MARGIN COMMENTS ON THE CRITICAL FIELD OF AN INVERTED WELL

Conventions. The BHZ model describes the subbands E1 (first component) and H1 (second component) of a quantum well by two blocks in the in-plane wave vector k. With k± = kx ± i ky they are

h(+) = [ C + M − (D + B)k² ,  A k+ ;  A k− ,  C − M − (D − B)k² ]
h(−) = [ C + M − (D + B)k² ,  −A k− ;  −A k+ ,  C − M − (D − B)k² ]

where a semicolon separates the rows. The parameters are real, with A > 0 and B ≠ 0. No term couples the two blocks, and Zeeman terms are zero except in Comment 6. The magnetic field Bz > 0 points along z, the electron has charge −e, and k = −i∇ + (e/ħ) × (vector potential). The magnetic length l enters through s = 1/l² = eBz/ħ. The letter B without index is the band parameter, not the field.

COMMENT 1. Which of k+ and k− has a zero mode?

Problem. Find the commutator of k− and k+, and show that k− annihilates a normalisable state while k+ annihilates none.

Solution. Take the vector potential (0, Bz x, 0). Then kx = −i∂/∂x and ky = −i∂/∂y + s x, so [kx, ky] = −i s. It follows that

[k−, k+] = 2i [kx, ky] = 2/l².

The operators a = l k−/√2 and a† = l k+/√2 therefore obey [a, a†] = 1. Since k+k− = k² − s,

k² = s(2a†a + 1).

For a state f(x) exp(iqy), the condition k−f = 0 reads f′ = −(q + s x) f. Its solution exp(−s(x + q/s)²/2) is normalisable in x. This is the state |0⟩, and the states |n⟩ with a†a|n⟩ = n|n⟩ are built on it.

For k+, take any normalised ψ. The commutator gives

‖k+ψ‖² = ‖k−ψ‖² + 2/l² ≥ 2/l²,

so k+ψ cannot vanish. Reversing the field changes the sign of the commutator and exchanges the roles of k+ and k−.

COMMENT 2. Why does each block keep one level without a partner?

Problem. Find the eigenstate of each block that contains |0⟩ alone, and its energy.

Solution. In h(+) the first component is passed to the second by A k−. Because k−|0⟩ = 0, the state (|0⟩, 0) stays in the first component. On it k² has the value s, and

E0(+) = C + M − (D + B)/l².

In h(−) the first component is passed on by −A k+, which does not annihilate |0⟩. Here the second component is passed to the first by −A k−, so the free state is (0, |0⟩), with

E0(−) = C − M − (D − B)/l².

One zero mode is thus pure E1 and the other pure H1. The name refers to k−|0⟩ = 0, not to the energy. The parameter A is absent from both energies because the term that carries it gives zero.

COMMENT 3. Where are the other levels?

Problem. Find the remaining spectrum and show that no further lone level exists.

Solution. For n ≥ 1, h(+) couples (|n⟩, 0) to (0, |n−1⟩), and h(−) couples (|n−1⟩, 0) to (0, |n⟩). Together with the zero modes these pairs use up every basis state once, so each block has one lone level.

In h(+) the pair has the diagonal elements

C + M − (D + B)(2n + 1)s  and  C − M − (D − B)(2n − 1)s

and the off-diagonal element A√(2n)/l. In h(−) the factors 2n + 1 and 2n − 1 change places and the off-diagonal element changes sign. With σ = +1 for h(+) and σ = −1 for h(−), half the sum of the diagonal elements is C − (2nD + σB)s, and half their difference is M − (2nB + σD)s. Hence

En(σ) = C − (2nD + σB)s ± √{ [M − (2nB + σD)s]² + 2nA²s }.

Putting n = 0 into this formula would give two energies per block, but the state |−1⟩ needed for the second one does not exist.

COMMENT 4. In what sense do the levels scale as √n at M = 0?

Problem. Set M = 0 and find when En − C = ±A√(2n)/l.

Solution. With M = 0 the formula of Comment 3 becomes

En(σ) − C = −(2nD + σB)/l² ± √{ (2nB + σD)²/l⁴ + 2nA²/l² }.

If B = D = 0, the right-hand side equals ±A√(2n)/l at every field. Otherwise multiply by l and let l grow at fixed n. The first term vanishes as 1/l, and the first term under the root, divided by the second, vanishes as 1/l². This leaves

l [En(σ) − C] → ±A√(2n).

The square-root law is therefore the leading low-field term at fixed n when B or D is non-zero. In that term the energies grow as √Bz.

COMMENT 5. When do the zero modes cross?

Problem. Find the crossing field, its condition and the energy of the crossing.

Solution. Subtract the two energies of Comment 2. The terms in C and D cancel:

E0(+) − E0(−) = 2(M − B/l²).

The difference vanishes at 1/l² = M/B. Since 1/l² is positive, this requires M/B > 0, and then

Bc = ħM/(eB),
E0(+) − E0(−) = 2M(1 − Bz/Bc).

The difference changes sign at Bc. The levels cross without repulsion because they belong to uncoupled blocks. Inserting 1/l² = M/B into either energy gives the crossing energy

Ec = C − DM/B.

If M/B < 0, the two terms of the difference have equal sign. The separation is then 2(|M| + |B|/l²), which grows with the field.

The condition has a direct reading at zero field. The diagonal elements of each block are equal at k² = M/B, which is a real wave vector if M/B > 0. The zero modes carry k² = 1/l², and the field moves this value along the two diagonal dispersions until it reaches their intersection.

COMMENT 6. What does the condition "without Zeeman terms" protect?

Problem. Add the Zeeman energy (μB Bz/2) diag(gE, gH) to h(+) and its negative to h(−). Find the new crossing field.

Solution. The mode (|0⟩, 0) of h(+) gains gE μB Bz/2, and the mode (0, |0⟩) of h(−) gains −gH μB Bz/2. Their separation becomes

2M − 2eB Bz/ħ + (gE + gH) μB Bz/2,

which vanishes at

Bz = M / [ eB/ħ − (gE + gH) μB/4 ].

The sign that decides is now that of M divided by the whole bracket. The condition M/B > 0 and the formula for Bc return when gE + gH = 0, so what has to vanish is the sum of the two factors. All further comments set both to zero.

COMMENT 7. Do other levels lie at the crossing?

Problem. Let M/B > 0 and D² < B². Show that at Bz = Bc each pair with n ≥ 1 has one level above Ec and one below.

Solution. A real symmetric matrix with two rows has one eigenvalue on each side of an energy E if the product of its diagonal elements, each reduced by E, is smaller than the square of its off-diagonal element. At the crossing M = Bs. The reduced diagonal elements in h(+) are then

−2n(D + B)s  and  −2(n − 1)(D − B)s.

In h(−) they are −2(n − 1)(D + B)s and −2n(D − B)s. In both blocks their product is

4n(n − 1)(D² − B²)s² ≤ 0 < 2nA²s,

which proves the claim.

The same holds for fields and energies close enough to Bc and Ec. The product minus the squared off-diagonal element is a quadratic in n with leading coefficient 4(D² − B²)s² < 0. It therefore stays negative for all large n, and continuity covers the finitely many others. Near the crossing one can thus fill all lower levels and one zero mode, with the other zero mode as the next level.

COMMENT 8. Which absorption lines involve a zero mode?

Problem. Light at normal incidence shifts k by a small uniform vector δ(t). Find the transitions that start or end at a zero mode near Bc.

Solution. Put δ± = δx ± iδy. To first order k² changes by k+δ− + k−δ+, and k± changes by δ±. Let W be the operator that multiplies δ− in a block. In h(+) it is

W = [ −(D + B)k+ ,  0 ;  A ,  −(D − B)k+ ].

Since [k², a†] = (√2/l) k+ and [k−, a†] = √2/l, both blocks obey

(√2/l) W = [h, a†].

W raises n by 1, and its adjoint, which multiplies δ+, lowers n by 1. Neither leaves the block. There is thus no line from one zero mode to the other, and each zero mode is linked to the levels n = 1 of its own block.

Between a zero mode and a level E with n = 1 the commutator gives

⟨E|W|E0⟩ = (E − E0) ⟨E|a†|E0⟩ l/√2.

Near the crossing E ≠ E0 by Comment 7. The overlap is non-zero because the off-diagonal element of the pair is non-zero, so each of its eigenvectors has two non-zero components. These lines are therefore allowed.

Absorption is driven by the part of the light that varies as exp(−iωt). In one circular polarisation this part is δ−, and n rises; call it R. In the opposite one it is δ+, and n falls; call it L.

COMMENT 9. How does magneto-absorption show a crossing that has no line of its own?

Problem. Let M < 0, B < 0 and D² < B². At zero temperature fill all lower levels and one zero mode. Find the zero-mode lines just below and just above Bc.

Solution. By Comment 5, E0(+) is the lower zero mode below Bc, and E0(−) is the lower one above Bc. The filled zero mode emits an electron to the upper level n = 1 of its block, in polarisation R. The empty one receives an electron from the lower level n = 1 of its block, in polarisation L.

Write p = (D + B)M/B, q = (D − B)M/B and r = 2A²M/B. Measured from Ec, the levels n = 1 at the crossing solve x² + 2px − r = 0 in h(+) and x² + 2qx − r = 0 in h(−). The photon energies are

R below Bc:  −p + √(p² + r)
R above Bc:  −q + √(q² + r)
L below Bc:  q + √(q² + r)
L above Bc:  p + √(p² + r)

Add the two energies below Bc and subtract the two above. The roots cancel, and what remains is

(drop of R) + (drop of L) = 2(q − p) = −4M = 4|M|.

The crossing thus appears as a jump of the zero-mode lines. The sum of the two drops measures M without knowledge of A, B or D.

COMMENT 10. Application to an HgTe well

Problem. An HgTe well of thickness 8 nm is studied in magneto-absorption. Take the assumed model parameters M = −12 meV, B = −0.9 eV nm², D = −0.7 eV nm² and A = 0.36 eV nm. Find the critical field and the jump of the zero-mode lines under the filling of Comment 9.

Solution. Both M and B are negative, so M/B > 0 and the zero modes cross. The critical field of the model is

Bc = ħM/(eB) = 8.78 T.

The crossing lies at Ec − C = −DM/B = 9.33 meV. The magnetic length there is l = √(B/M) = 8.66 nm.

Envelope functions presuppose lengths that are large against the lattice constant. With the compiled value a = 6.46 Å for HgTe (Cava 2013), l is 13.4 lattice constants at the crossing and the well is 12.4 lattice constants thick. Both lengths exceed ten lattice constants.

The assumed values satisfy D² < B², so Comments 7 to 9 apply. The zero-mode lines have these photon energies at the crossing:

Polarisation R:  83.9 meV just below Bc,  56.2 meV just above
Polarisation L:  61.5 meV just below Bc,  41.2 meV just above

Line R drops by 27.7 meV and line L by 20.3 meV. The sum of the drops is 48.0 meV, equal to 4|M|.

The two zero modes cross at Bc in the gap between the upper and lower levels n = 1, and the vertical distances from the crossing to these four levels are the photon energies listed above. Plotted are the energies E − C of the zero modes and of the levels n = 1 in both blocks against Bz, with M = −12 meV, B = −0.9 eV nm², D = −0.7 eV nm² and A = 0.36 eV nm held fixed.

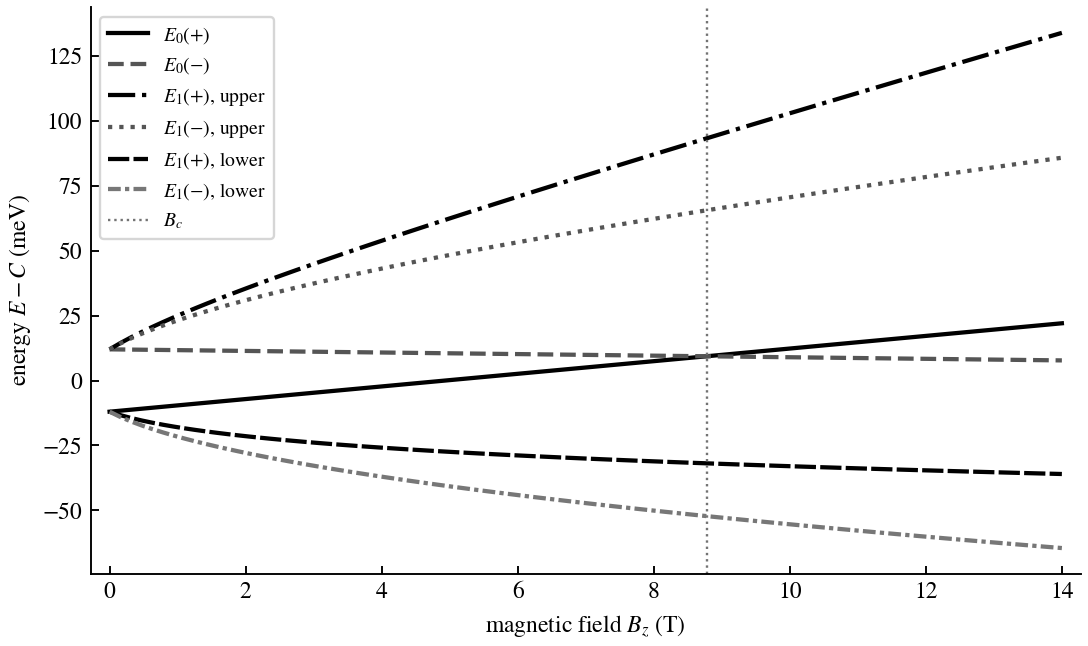

Read backwards, the two drops give |M|, and the field of the jump then gives |B| = ħ|M|/(eBc). The critical field by itself fixes the ratio M/B.